\section*{Methyl site blocking: comments on the growth-rate limit}

Let a metal alkyl strike a surface with flux $J>0$, counted in molecules per area and time. The symbol $J$ denotes the one-way incident flux at the surface, so molecules that return to the gas are included in it. The surface has $N$ sites per area, and a fraction $\theta$ of them is blocked by methyl groups. The growth rate $R$ counts incorporated metal atoms per area and time.

The comments use these premises.
\begin{itemize}
\item An alkyl that lands on a free site is captured with probability $s>0$, the bare sticking. An alkyl that lands on a blocked site returns to the gas.
\item The metal atom of each captured alkyl is incorporated and blocks no site. The alkyl leaves $m$ methyl groups, and each of them blocks one site.
\item The methyl groups migrate fast enough that the occupations of different sites are uncorrelated. They may come to rest away from the landing site.
\item Each methyl group desorbs independently with rate constant $k_M$.
\item The group-V supply sets no limit, and the number of sites per area stays constant during growth.
\end{itemize}

\subsection*{Comment 1. To ``incident flux''}

\textbf{Problem.} Find the growth rate at a given coverage $\theta$, and the flux of alkyl that returns to the gas.

\textbf{Solution.} The impacts are spread evenly over the sites. Per area and time, $J(1-\theta)$ molecules therefore land on free sites, and the fraction $s$ of these is captured. Each captured molecule supplies one metal atom, so
\begin{equation}
R = sJ(1-\theta). \label{capture}
\end{equation}
The returning flux is $J-R = J\,[1-s(1-\theta)]$. It has two parts: $J\theta$ from blocked sites and $(1-s)J(1-\theta)$ from free ones.

The number $m$ does not appear in (\ref{capture}). Capture requires one free site, whatever number of methyl groups the molecule leaves afterwards. The number $m$ enters through $\theta$.

\subsection*{Comment 2. To ``leaves $m$ methyl groups''}

\textbf{Problem.} Set up the balance of methyl groups and find the steady growth rate.

\textbf{Solution.} The surface holds $N\theta$ methyl groups per area. Capture adds $m$ groups per incorporated metal atom, and desorption removes $k_M N\theta$ groups per area and time:
\begin{equation}
N\frac{d\theta}{dt} = m\,sJ(1-\theta) - k_M N\theta . \label{balance}
\end{equation}
Define the dimensionless load
\begin{equation}
X = \frac{m\,sJ}{k_M N}. \label{load}
\end{equation}
It compares the methyl supply to a bare surface with the methyl loss from a full one. Setting the left side of (\ref{balance}) to zero gives $X(1-\theta)=\theta$, hence
\begin{equation}
\theta_s = \frac{X}{1+X}, \qquad 1-\theta_s = \frac{1}{1+X}. \label{theta}
\end{equation}
Insertion into (\ref{capture}) yields
\begin{equation}
R = \frac{sJ}{1+\dfrac{m\,sJ}{k_M N}} . \label{result}
\end{equation}
The steady balance can also be read as
\begin{equation}
mR = k_M N\theta_s . \label{budget}
\end{equation}
This form shows where the factor $m$ in the limit comes from. The surface releases fewer than $k_M N$ methyl groups per area and time, because $\theta_s<1$. Each metal atom uses up $m$ of these releases, so $R<k_M N/m$.

\subsection*{Comment 3. To ``saturates''}

\textbf{Problem.} Find the limits of (\ref{result}) at low and high flux, the flux that gives a chosen fraction $f$ of the plateau, and the gain from one more incident molecule. Explain the plateau by the time for which sites are occupied.

\textbf{Solution.} The reciprocal of (\ref{result}) is a sum,
\begin{equation}
\frac{1}{R} = \frac{1}{sJ} + \frac{m}{k_M N}. \label{sum}
\end{equation}
For $J\to 0$ the first term dominates and $R/(sJ)\to 1$. For $J\to\infty$ it vanishes and
\begin{equation}
R \to R_{\infty} = \frac{k_M N}{m}. \label{plateau}
\end{equation}

By (\ref{budget}), $R/R_\infty=\theta_s$. The fraction $f$ of the plateau is thus reached when $\theta_s=f$, that is, at $X=f/(1-f)$. The flux is
\begin{equation}
J_f = \frac{f}{1-f}\,\frac{k_M N}{m s}. \label{fraction}
\end{equation}
Half the plateau requires $J_{1/2}=k_M N/(ms)$, and nine tenths of it require $9J_{1/2}$. The sticking $s$ sets the flux scale on which the plateau is approached, but not its height.

The captured share of all incident molecules is $R/J=s(1-\theta_s)$. The gain from an added molecule is smaller:
\begin{equation}
\frac{dR}{dJ} = \frac{s}{(1+X)^2} = s(1-\theta_s)^2 . \label{marginal}
\end{equation}
One factor $1-\theta_s$ is the chance that the added molecule finds a free site. The second accounts for the later molecules that its methyl groups turn away.

For the site times, note that a methyl group with desorption constant $k_M$ has the mean residence time
\begin{equation}
\int_0^\infty t\,k_M e^{-k_M t}\,dt = \frac{1}{k_M}. \label{residence}
\end{equation}
One metal atom therefore costs $m/k_M$ of blocked site time. Unit area offers the site time $N$ per unit time. Division gives $N/(m/k_M)$, which is (\ref{plateau}). The second term in (\ref{sum}) is the cost of one atom divided by this offer.

\subsection*{Comment 4. To ``steady''}

\textbf{Problem.} The flux is switched on at $t=0$ over a surface free of methyl. Show that the steady state is reached, and find how many metal atoms are incorporated in excess of steady growth.

\textbf{Solution.} Equation (\ref{balance}) is linear in $\theta$. With
\begin{equation}
\lambda = k_M + \frac{m\,sJ}{N} = k_M(1+X) \label{lambda}
\end{equation}
it reads $d\theta/dt=-\lambda(\theta-\theta_s)$. Any initial deviation from $\theta_s$ decays as $e^{-\lambda t}$, so the steady state is reached from every starting coverage. For $\theta(0)=0$,
\begin{equation}
\theta(t)=\theta_s\left(1-e^{-\lambda t}\right), \qquad
R(t)=R+sJ\,\theta_s e^{-\lambda t}, \label{transient}
\end{equation}
where $R$ without argument is the steady rate. The excess per area is
\begin{equation}
Q=\int_0^\infty [R(t)-R]\,dt = \frac{sJ\,\theta_s}{\lambda}. \label{excess1}
\end{equation}
From (\ref{load}), $sJ=k_M N X/m$. With (\ref{lambda}) this gives $sJ/\lambda=N\theta_s/m$, and therefore
\begin{equation}
Q=\frac{N}{m}\,\theta_s^2 . \label{excess2}
\end{equation}
For $X\to\infty$ the excess tends to $N/m$, the number of alkyl molecules whose methyl groups fill all sites once. The same ratio $N/m$, multiplied by $k_M$, is the plateau rate.

\subsection*{Comment 5. To ``a free site''}

\textbf{Problem.} Change one premise: let capture require $q$ free sites at once, with $q\ge 1$ an integer. Which parts of the result survive?

\textbf{Solution.} For uncorrelated occupations the chance of finding $q$ free sites is $(1-\theta)^q$. The growth rate becomes $R_q=sJ(1-\theta)^q$, where $s$ is again the sticking on a surface free of methyl. The steady balance is
\begin{equation}
X(1-\theta)^q=\theta . \label{ensemble}
\end{equation}
The difference of the two sides falls strictly from $X$ at $\theta=0$ to $-1$ at $\theta=1$. There is thus exactly one root $\theta_q$ between 0 and 1. Each metal atom still brings $m$ methyl groups, so
\begin{equation}
R_q=\frac{k_M N}{m}\,\theta_q . \label{rq}
\end{equation}
From (\ref{ensemble}) and $\theta_q<1$ it follows that $(1-\theta_q)^q<1/X$, or
\begin{equation}
1-\theta_q < X^{-1/q}. \label{bound}
\end{equation}
The right side vanishes for $X\to\infty$. The plateau $k_M N/m$ therefore survives for every $q$.

The path to the plateau changes. Solving (\ref{ensemble}) for the load gives $X=\theta(1-\theta)^{-q}=\theta+q\theta^2+\dots$, and inversion gives $\theta_q=X-qX^2+\dots$. Since $R_q=sJ\,\theta_q/X$,
\begin{equation}
R_q=sJ\,(1-qX+\dots). \label{lowflux}
\end{equation}
The first correction at low flux is $q$ times that of (\ref{result}). For $q=2$ the root is
\begin{equation}
\theta_2=\frac{2X+1-\sqrt{4X+1}}{2X}. \label{two}
\end{equation}
For $q>1$ and $0<\theta<1$ the left side of (\ref{ensemble}) lies below its value for $q=1$. Hence $\theta_q<\theta_1$ and $R_q<R_1$ at every finite flux. Equation (\ref{result}) belongs to $q=1$.

\subsection*{Comment 6. To ``rate constant''}

\textbf{Problem.} Let $k_M=\nu e^{-E/k_BT}$, with $\nu$, $E$, $s$, $J$, $N$ and $m$ independent of temperature. Find the apparent activation energy of growth and the temperature at which blocking halves the rate.

\textbf{Solution.} Define
\begin{equation}
E_{\mathrm{app}}=-\frac{d\ln R}{d(1/k_BT)} . \label{defapp}
\end{equation}
In (\ref{result}) the temperature enters through $k_M$, and $X$ is proportional to $1/k_M$. Therefore
\begin{equation}
\frac{d\ln R}{d\ln k_M}=\frac{X}{1+X}=\theta_s . \label{sens}
\end{equation}
Because $d\ln k_M/d(1/k_BT)=-E$,
\begin{equation}
E_{\mathrm{app}}=\theta_s E . \label{app}
\end{equation}
The apparent energy tends to $E$ on the plateau and to zero where supply sets the rate. Between these limits it measures the product of coverage and desorption energy, not $E$ itself.

The rate is half of $sJ$ at $X=1$, that is, at $k_M=m\,sJ/N$. If $\nu N>m\,sJ$, this happens at
\begin{equation}
T_{1/2}=\frac{E}{k_B\ln\!\left(\dfrac{\nu N}{m\,sJ}\right)} . \label{thalf}
\end{equation}
A larger flux reduces the logarithm and moves $T_{1/2}$ upward.

\subsection*{Comment 7. To the case $m=3$: trimethylgallium on GaAs(001)}

\textbf{Problem.} Trimethylgallium strikes a model GaAs(001) surface with $J=$ 50 $\mathrm{nm^{-2}\,s^{-1}}$ and leaves all three methyl groups on it. Find the thickness growth rate at 700, 800 and 900 K, and the effect of doubling the flux.

\textbf{Solution.} The model has five assumed parameters: a cubic cell edge $a=$ 0.57 nm, a bare sticking $s=$ 0.5, a prefactor $\nu=$ 10¹³ $\mathrm{s^{-1}}$, a desorption energy $E=$ 1.9 eV, and one blocking site per gallium position of a (001) layer. The first four are taken as independent of temperature. The rates below are those of the model.

In the zinc blende structure the gallium atoms form a face-centred cubic lattice. A (001) cell face of area $a^2$ holds two of them, one at the centre and four shared corners. The cube of volume $a^3$ holds four. Hence
\begin{equation}
N=\frac{2}{a^2}, \qquad v=\frac{a^3}{4}R, \label{geometry}
\end{equation}
where $v$ is the thickness grown per time. The site density is 6.16 $\mathrm{nm^{-2}}$. With $m=3$, (\ref{result}) and (\ref{plateau}) become
\begin{equation}
v=\frac{a^3}{4}\,\frac{sJ}{1+X}, \qquad X=\frac{3sJa^2}{2k_M}, \qquad v_\infty=\frac{k_M a}{6}. \label{gaas}
\end{equation}
The plateau can be checked by counting layers. One layer has height $a/2$, and the surface completes at most $k_M/3$ layers per time.

Doubling $J$ doubles $X$, so the rate grows by the factor
\begin{equation}
g=\frac{2(1+X)}{1+2X}. \label{gain}
\end{equation}
Without blocking the model would grow at $sJa^3/4=$ 1.16 nm/s at each temperature. With blocking it gives:

\begin{center}
\begin{tabular}{lccc}
$T$ (K) & 700 & 800 & 900 \\
\hline
$k_M$ ($\mathrm{s^{-1}}$) & 0.209 & 10.7 & 229 \\
$X$ & 58.2 & 1.14 & 0.0531 \\
$\theta_s$ & 0.983 & 0.532 & 0.0504 \\
$v_\infty$ (nm/s) & 0.0199 & 1.02 & 21.8 \\
$v$ (nm/s) & 0.0195 & 0.542 & 1.10 \\
$g$ & 1.01 & 1.31 & 1.90 \\
\end{tabular}
\end{center}

At 700 K the rate exceeds nine tenths of the plateau, and methyl desorption sets it. At 900 K the rate exceeds nine tenths of the unblocked value, and supply sets it. The change-over temperature from (\ref{thalf}) is 803.7 K.

At 800 K the earlier comments give three further numbers. The apparent activation energy (\ref{app}) is 1.01 eV, against the desorption energy of 1.9 eV. After the flux is switched on over a methyl-free surface, the steady state is approached with the time constant $1/\lambda=$ 43.6 ms. The excess (\ref{excess2}) is $\theta_s^2/3=$ 0.0943 of a gallium layer.

If capture needs three free sites instead of one, (\ref{ensemble}) with $q=3$ gives $\theta_3=$ 0.335 at 800 K and a growth rate of 0.341 nm/s. This is lower than the 0.542 nm/s for one site, while the plateau of 1.02 nm/s is the same for both:
\begin{equation}
R_\infty=\frac{k_M N}{3}, \qquad v_\infty=\frac{k_M a}{6}. \label{final}
\end{equation}

Both growth rates rise toward the same plateau, but the one for three free sites needs a much higher flux to come close to it. The curves show $v$ against the incident flux $J$ for $q=1$ and $q=3$ at 800 K, with $s=$ 0.5 and the other model parameters held at the values above. The horizontal line marks $v_\infty$.

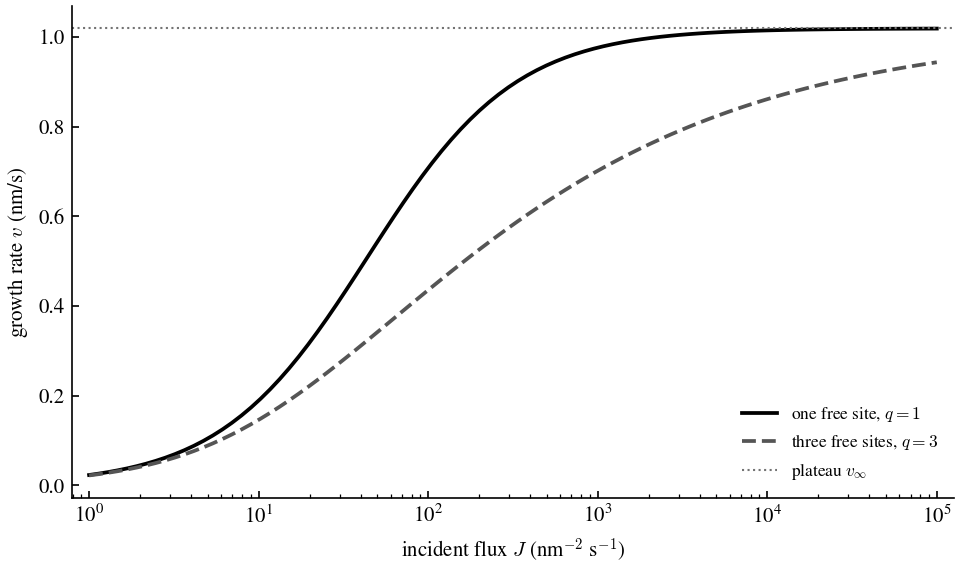

